1. Beside the Hamiltonian: premises and signs

One electron moves about a fixed point nucleus of charge Ze. The motion is nonrelativistic, spin is left out, and a static, uniform electric field of strength F points along +z. Atomic units are used, ħ = mₑ = e = 4πε₀ = 1, so that lengths are in Bohr radii a₀, energies in hartrees Eₕ and fields in Eₕ/(ea₀). The electron has charge −1, which makes its potential energy in the field +Fz. With T the kinetic energy,

H = T − Z/r + Fz.   (1)

We seek the energy E < 0, through order F² at fixed quantum numbers, of the bounded motions that become Kepler ellipses as F → 0. Schwarzschild–Epstein quantisation consists in separating the Hamilton–Jacobi equation of (1) in parabolic coordinates and fixing the action of each coordinate.

2. Beside the coordinates: why they are parabolic

Let ρ, φ, z be cylindrical coordinates, and define ξ = r + z and η = r − z, both non-negative. Then

r = (ξ + η)/2,  z = (ξ − η)/2,  ρ = √(ξη).

Multiplying the potential energy by r gives −Z + F(ξ² − η²)/4, in which no term mixes ξ with η. The kinetic energy has to split under the same multiplication. We have dz = (dξ − dη)/2 and dρ = (η dξ + ξ dη)/(2√(ξη)). The cross terms in dz² and dρ² are −dξ dη/2 and +dξ dη/2, and they cancel, so the squared line element is

(ξ + η) dξ²/(4ξ) + (ξ + η) dη²/(4η) + ξη dφ².

In orthogonal coordinates T is half the sum of the squared momenta, each divided by its coefficient in the line element. Hence

H = 2(ξp_ξ² + ηp_η²)/(ξ + η) + p_φ²/(2ξη) − 2Z/(ξ + η) + F(ξ − η)/2.   (2)

3. Beside the separation: how one charge becomes two

The angle φ is absent from (2), so p_φ is a constant, written m. Take Hamilton's characteristic function in the form S₁(ξ) + S₂(η) + mφ, so that p_ξ is a function of ξ and p_η a function of η. Multiply H − E = 0 by r and use (ξ + η)/(ξη) = 1/ξ + 1/η. The equation then says that a function of ξ plus a function of η equals Z. Since ξ and η vary independently, each function is constant:

ξp_ξ² + m²/(4ξ) − Eξ/2 + Fξ²/4 = Z₁,
ηp_η² + m²/(4η) − Eη/2 − Fη²/4 = Z₂,   (3)

with Z₁ + Z₂ = Z. There are three independent constants, E, m and Z₁, for three degrees of freedom. No expansion in F has been made, so the system is integrable at finite field.

The energy can be scaled out of the field-free terms. Put

κ = √(−2E),  x = κξ,  p = p_ξ/κ,  λ = Z₁/κ,  g = F/κ³.

This leaves the action unchanged, because p dx = p_ξ dξ. Dividing the first line of (3) by κ gives

λ = xp² + m²/(4x) + x/4 + gx²/4,

or, solved for the momentum,

p = √(Q − gx³)/(2x),  Q = −x² + 4λx − m².   (4)

The second line of (3) takes the same form with x = κη, λ = Z₂/κ and −g in place of g. One calculation therefore serves both coordinates. Calling the two values of λ by the names λ₁ and λ₂, we can write the constraint on the charges as

λ₁ + λ₂ = Z/κ.   (5)

4. Beside the turning points: which motion is quantised

Motion is allowed where the cubic under the root in (4) is non-negative. At g = 0 and for 2λ > |m| this is the interval between

x₋ = 2λ − a and x₊ = 2λ + a,  a = √(4λ² − m²).

These zeros are simple, so for small g they shift continuously. The three zeros of Q − gx³ add up to −1/g, which places the third near −1/g. For ξ it is negative and outside the range of the coordinate. For η the sign of g is reversed, the third zero lies near +1/g, and beyond it is a second allowed region that reaches to infinity. In that region the electron escapes towards negative z.

We quantise the inner oscillation of η, which requires a barrier between the two regions. The point x = 1/(2g) lies beyond the local maximum of Q + gx³, and the value of the cubic there is

[4λ₂ − 1/(4g)]/(2g) − m².

This is negative if 16gλ₂ < 1, which is thus a sufficient condition for the barrier. The oscillations of ξ and η and the rotation in φ then make up a torus in phase space.

5. Beside the quantum conditions: where the 1 in n comes from

The quantisation premise is the Einstein–Brillouin–Keller rule. On each independent cycle of the torus the action, defined as the integral of the momentum around the cycle divided by 2π, equals a whole number plus one quarter for each simple turning point. The φ cycle has no turning point, so m is an integer. The ξ and η cycles have two each, so

I₁ = (1/2π)∮p_ξ dξ = n₁ + 1/2,
I₂ = (1/2π)∮p_η dη = n₂ + 1/2,   (6)

with n₁, n₂ = 0, 1, 2, … For m = 0 the inner end of each oscillation is the axis x = 0, where p diverges instead of vanishing. We keep (6) in that case; note 11 shows that the axis supplies the same phase as a turning point.

Define

N₁ = I₁ + |m|/2,  N₂ = I₂ + |m|/2,
n = N₁ + N₂ = n₁ + n₂ + |m| + 1,
q = N₁ − N₂ = n₁ − n₂.   (7)

The two halves in (6) add up to the 1 in n and cancel in q. For given n and m, the number q runs from −(n − |m| − 1) to n − |m| − 1 in steps of 2. That makes n − |m| values, and summing over m from −(n − 1) to n − 1 gives n² states.

6. Beside the expansion: what to do about moving end points

The limits of the action integral depend on g. Expanding the integrand on the real interval produces, at second order, a factor Q^(−3/2) that is not integrable at x₋ and x₊. Both difficulties are removed by writing the action as a contour integral.

Cut the complex x plane between the two turning points. Let Γ be a fixed loop around the cut, oriented so that it gives twice the real integral of the positive root. For m ≠ 0 it leaves the pole at x = 0 outside; for m = 0 the origin is an end of the cut and lies inside. Then

I = (1/2π)∮ √(Q − gx³) dx/(2x).   (8)

On Γ the modulus of Q has a positive minimum, so |gx³| < |Q| holds on the whole loop when |g| is small enough. By Rouché's theorem the cubic then has two zeros inside Γ, as Q has, and the loop need not move with g. The binomial series converges uniformly on Γ and may be integrated term by term:

I = (1/2π)∮ [√Q/(2x) − gx²/(4√Q) − g²x⁵/(16Q^(3/2))] dx + O(g³).   (9)

It follows also that I is an analytic function of g near g = 0.

7. Beside the three integrals: one substitution does them all

Integrals of xᵏ/√Q with k = 0, 1, 2, … converge on the real interval, so for them Γ can be shrunk back onto the cut. Put x = 2λ − a cos θ. Then √Q = a sin θ and dx/√Q = dθ, and one circuit takes θ from 0 to 2π. For these powers of x,

(1/2π)∮ xᵏ dx/√Q = ⟨xᵏ⟩,

where the brackets denote the average over θ. Odd powers of cos θ average to zero, while ⟨cos²θ⟩ = 1/2 and ⟨cos⁴θ⟩ = 3/8. With a² = 4λ² − m² this gives

⟨x⟩ = 2λ,
⟨x²⟩ = 4λ² + a²/2 = 6λ² − m²/2,
⟨x⁴⟩ = 16λ⁴ + 12λ²a² + 3a⁴/8 = 70λ⁴ − 15λ²m² + 3m⁴/8.   (10)

Call the first term of (9) I₀. Since ∂Q/∂λ = 4x, the λ derivative of its integrand is 1/√Q, and so ∂I₀/∂λ = 1. At λ = |m|/2 the two turning points merge and the action vanishes. Therefore I₀ = λ − |m|/2.

The second term is −g⟨x²⟩/4 = −g(12λ² − m²)/8.

For the third term, differentiate under the integral sign on the fixed loop:

∂(x⁴/√Q)/∂λ = −2x⁵/Q^(3/2).

The third term is thus (g²/32) ∂⟨x⁴⟩/∂λ = g²(280λ³ − 30λm²)/32. Adding the three terms and writing N = I + |m|/2, as in (7), we obtain

N = λ − (g/8)(12λ² − m²) + (5g²/16)(28λ³ − 3λm²) + O(g³).   (11)

8. Beside the inversion: where 17 and 9 first appear

The quantum conditions fix N, whereas the constraint (5) needs λ. Insert λ = N + Ag + Bg² into (11) and collect powers of g. The first order gives

A = (12N² − m²)/8.

At second order the term −(g/8)·12λ² contributes −3NAg², because λ² = N² + 2NAg + … Hence

B = 3NA − (5/16)(28N³ − 3Nm²)
 = (72N³ − 6Nm² − 140N³ + 15Nm²)/16
 = −N(68N² − 9m²)/16.

The separation constant is therefore

λ = N + (g/8)(12N² − m²) − (g²/16)N(68N² − 9m²) + O(g³).   (12)

Use (12) with N₁ and g for λ₁, and with N₂ and −g for λ₂. In the sum the terms linear in g subtract, so m² drops out of them, and the quadratic terms add. From N₁ = (n + q)/2 and N₂ = (n − q)/2,

N₁² − N₂² = nq,  N₁³ + N₂³ = n(n² + 3q²)/4.

The constraint (5) becomes

Z/κ = n[1 + (3/2)qg − (D/16)g²] + O(g³),
D = 17n² + 51q² − 9m².   (13)

9. Beside the energy: how 51q² turns into −3q²

Equation (13) is still implicit, because g = F/κ³ contains the unknown energy. Introduce

w = Z/(nκ),  f = Fn³/Z³,

so that g = fw³ and E = −Z²/(2n²w²). The parameter f is known once n is chosen, and (13) reads

w = 1 + (3/2)qfw³ − (D/16)f²w⁶ + O(f³).   (14)

At f = 0 the solution is w = 1. The implicit function theorem, applied first to (11) and then to (14), makes w analytic in f near zero. Write w = 1 + w₁f + w₂f² + … and use w³ = 1 + 3w₁f + … to find

w₁ = 3q/2,  w₂ = (9/2)qw₁ − D/16 = 27q²/4 − D/16.   (15)

The term 27q²/4 comes from the dependence of g on the energy. A further term in q² comes from expanding the inverse square:

1/w² = 1 − 2w₁f + (3w₁² − 2w₂)f² + O(f³),

3w₁² − 2w₂ = 27q²/4 − 27q²/2 + D/8 = (D − 54q²)/8.

Since 51 − 54 = −3, multiplication by −Z²/(2n²) gives the Schwarzschild–Epstein energy

E = −Z²/(2n²) + (3/2)n(n₁ − n₂)F/Z − [n⁴F²/(16Z⁴)]K + O(F³),
K = 17n² − 3(n₁ − n₂)² − 9m².   (16)

10. Beside the linear term: a check on its sign and size

In first-order classical perturbation theory the shift at fixed actions is the average of Fz over the unperturbed torus. This average can be taken along the Kepler motion, where κ = Z/n, λ₁ = N₁ and λ₂ = N₂.

Hamilton's equation from (2) is dξ/dt = 2ξp_ξ/r = √Q/r. With x = κξ and dx/√Q = dθ it becomes dθ/dt = κ/r, and the angle belonging to η obeys the same equation. The two angles advance together, and a time average is an average over θ with weight r. Using rz = (ξ² − η²)/4 and (10), the time average of z is

⟨rz⟩/⟨r⟩ = ⟨ξ² − η²⟩/(2⟨ξ + η⟩) = 6(N₁² − N₂²)/[4κ(N₁ + N₂)] = 3nq/(2Z).

No product of ξ and η occurs, so the result is independent of the phase between the two oscillations and is the same for each ellipse on the torus. Multiplied by F, it reproduces the linear term of (16). For n₁ > n₂ the electron lies on average at positive z, its dipole moment opposes the field, and the level rises.

11. Beside the wave equation: the same separation

The line element of note 2 gives the Laplacian

∇² = [4/(ξ + η)][∂_ξ(ξ∂_ξ) + ∂_η(η∂_η)] + ∂_φ²/(ξη).

Take T = −∇²/2 in (1), and a wave function that is a product of a function of ξ, a function of η and exp(imφ). Multiplication by r and the scaling of note 3 lead, for the ξ factor u, to

−(xu′)′ + [m²/(4x) + x/4 + gx²/4]u = λu,   (17)

where a prime means d/dx. The η factor obeys (17) with −g, and the constraint (5) is unchanged. To compare the two theories it is therefore enough to find the quantum counterpart of (12). Because the term −gx²/4 in the η equation is unbounded below, we treat the expansion as a formal Rayleigh–Schrödinger series, which solves the wave equation order by order in F, and compare coefficients.

Equation (17) also settles the case m = 0 of note 5. For x ≪ λ and small |g|x it reduces to (xu′)′ + λu = 0, whose regular solution is the Bessel function J₀(2√(λx)). For λx ≫ 1 this oscillates as cos(2√(λx) − π/4), and the two ranges overlap when λ is large. In the same range (4) gives p = √(λ/x), whose integral from the axis is 2√(λx). The phase lag π/4 is that of a simple turning point, so (6) keeps its halves.

12. Beside the quantum correction: 19 = 16 + 3

At g = 0 the regular, square-integrable solutions of (17), orthonormal with the measure dx, are

uₖ = √(k!/(k + |m|)!) x^(|m|/2) exp(−x/2) Lₖ(x),

where Lₖ is the associated Laguerre polynomial of degree k and upper index |m|. The eigenvalues are N = k + (|m| + 1)/2. With k = n₁ or n₂ these are the numbers N₁ and N₂ of (7). At fixed m they are nondegenerate and one unit apart, and the functions form a complete set. Nondegenerate perturbation theory thus applies to λ, although the energy level itself is degenerate.

The Laguerre recurrence xLₖ = (2k + |m| + 1)Lₖ − (k + 1)Lₖ₊₁ − (k + |m|)Lₖ₋₁ becomes, after normalisation,

xuₖ = 2Nuₖ − b(N + 1/2)uₖ₊₁ − b(N − 1/2)uₖ₋₁,
b(s) = √(s² − m²/4).   (18)

Applying (18) twice gives the matrix elements of x². The diagonal one is

4N² + b(N + 1/2)² + b(N − 1/2)² = 6N² + (1 − m²)/2.

The perturbation is gx²/4, so the first-order coefficient of λ is (12N² − m² + 1)/8.

Off the diagonal, x² connects states one or two steps apart. Let s be the mean of their two values of N. The element for one step is −4s b(s), and that for two steps is b(s − 1/2)b(s + 1/2). Their squares are

W₁(s) = 16s⁴ − 4m²s²,
W₂(s) = s⁴ − (1 + m²)s²/2 + (1 − m²)²/16.

Steps that would lead below k = 0 contain the factor b(|m|/2) = 0, so the lowest states need no separate treatment. The denominators in the second-order sum are ∓1 for one step up or down and ∓2 for two steps. The second-order coefficient is therefore −1/16 times the sum of

W₁(N + 1/2) − W₁(N − 1/2) = 64N³ − 8m²N + 16N

and

[W₂(N + 1) − W₂(N − 1)]/2 = 4N³ − m²N + 3N.

The terms in N³ and m²N add up to those of (12), and the remaining terms add up to 19N:

λ = N + (g/8)(12N² − m² + 1) − (g²/16)N(68N² − 9m² + 19) + O(g³).   (19)

The extra g/8 enters λ₁ and λ₂ with opposite signs and cancels in (5). The extra quadratic terms add up to −19ng²/16, which replaces D by D + 19 in (13). The steps of note 9 go through unchanged and give the quantum series

E = −Z²/(2n²) + (3/2)nqF/Z − [n⁴F²/(16Z⁴)](K + 19) + O(F³).   (20)

13. Beside the result: what follows, and under which premises

The terms of order zero and one in (16) and (20) are identical for all n₁, n₂ and m. At second order the quantum energy lies lower by 19n⁴F²/(16Z⁴). This amount is independent of q and m, so the two formulas give the same intervals within a shell through order F².

By (7), |q| + |m| ≤ n − 1, whence 3q² + 9m² ≤ 9(n − 1)² and K > 8n². The quadratic shift is therefore negative for every state. The fraction of the quantum quadratic shift that (16) misses is 19/(K + 19), which is less than 19/(8n²).

Equation (16) rests on the Hamiltonian (1), on the conditions (6), and on a field weak enough for the inner η oscillation to exist and for the expansions of notes 6 and 9 to converge. Equation (20) rests on (1) and holds in the sense of a formal series.

14. Beside the numbers: Li²⁺ with n = 5 in a plasma microfield

Take Z = 3 and n = 5. As a model of the microfield, assume singly charged plasma ions of density Nₚ = 10¹⁸ cm⁻³, and represent their effect by a static, uniform field equal to that of one ion at the distance r₀ defined by (4π/3)r₀³Nₚ = 1. The numbers below belong to this model.

The distance is r₀ = 6.20 nm, and the field e/(4πε₀r₀²) is 3.74 × 10⁷ V/m. In atomic units F = 7.28 × 10⁻⁵, so f = 3.37 × 10⁻⁴. Since λ₁ is positive, λ₂ < nw by (5), and 16gλ₂ < 16nfw⁴. For the highest level of the shell, which has the largest w, this bound is 0.0272 by (15). The barrier condition of note 4 is thus met throughout the shell.

The unperturbed energy is −4.898 eV. The linear term splits it into nine groups, q = −4, …, 4, spaced by 4.95 meV. The factor n⁴F²/(16Z⁴) in front of K is 0.0695 μeV. The table lists the states with q ≥ 0. Reversing q reverses the linear shift and leaves the quadratic shift unchanged, and each entry with m ≠ 0 stands for both signs of m, which accounts for all 25 states.

q   |m|   K   linear (meV)   quadratic from (16) (μeV)   quadratic from (20) (μeV)
4   0   377   19.80   -26.20   -27.52
3   1   389   14.85   -27.03   -28.35
2   0   413   9.90   -28.70   -30.02
2   2   377   9.90   -26.20   -27.52
1   1   413   4.95   -28.70   -30.02
1   3   341   4.95   -23.69   -25.01
0   0   425   0   -29.53   -30.85
0   2   389   0   -27.03   -28.35
0   4   281   0   -19.52   -20.85

The quadratic term separates states of equal q and different |m|. In the central group, |m| = 4 lies above m = 0 by 10.0 μeV in both formulas. The 19 lowers each level by 1.320 μeV.

The remainder of (16) can be found for the highest level, n₁ = 4, n₂ = m = 0. Let X be the upper turning point of the oscillation, so that 4λ = X + gX². The substitution x = X sin²θ turns (8) into

I = (X/π) ∫ cos²θ √(1 + gX + gX sin²θ) dθ,

with θ from 0 to π/2. Setting I = 9/2 for g and I = 1/2 for −g, and solving numerically together with (5), gives an energy 0.078 μeV above (16). This remainder is less than a tenth of the shift due to the 19. Diagonalising (17) in the first 20 functions uₖ and imposing (5) again gives an energy 1.315 μeV below that of the unexpanded action conditions, which agrees with 19n⁴F²/(16Z⁴) to within one per cent.

The downward shift −ΔE of the highest level from its position in the linear approximation, in units of C = n⁴F²/(16Z⁴), is plotted against the ion density for Z = 3 and n = 5. At low density the unexpanded action conditions approach K = 377, and the diagonalised wave equation approaches K + 19 = 396. As the microfield grows, terms of higher order pull both curves below these values by nearly the same amount, so the distance between them stays close to 19.

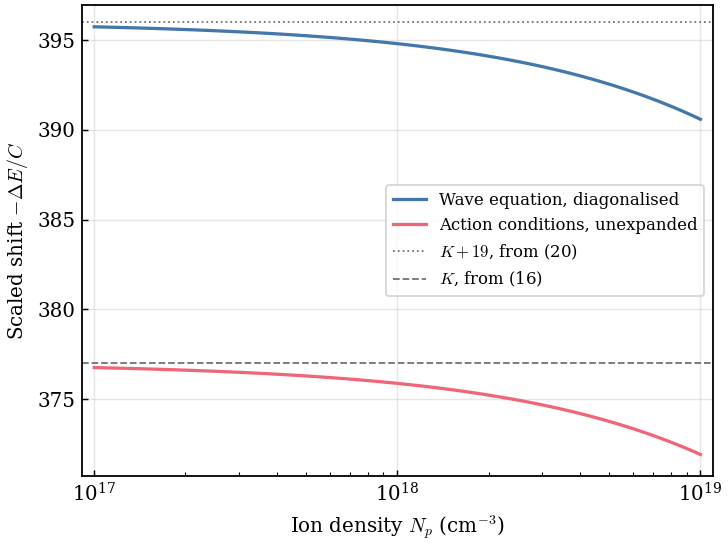

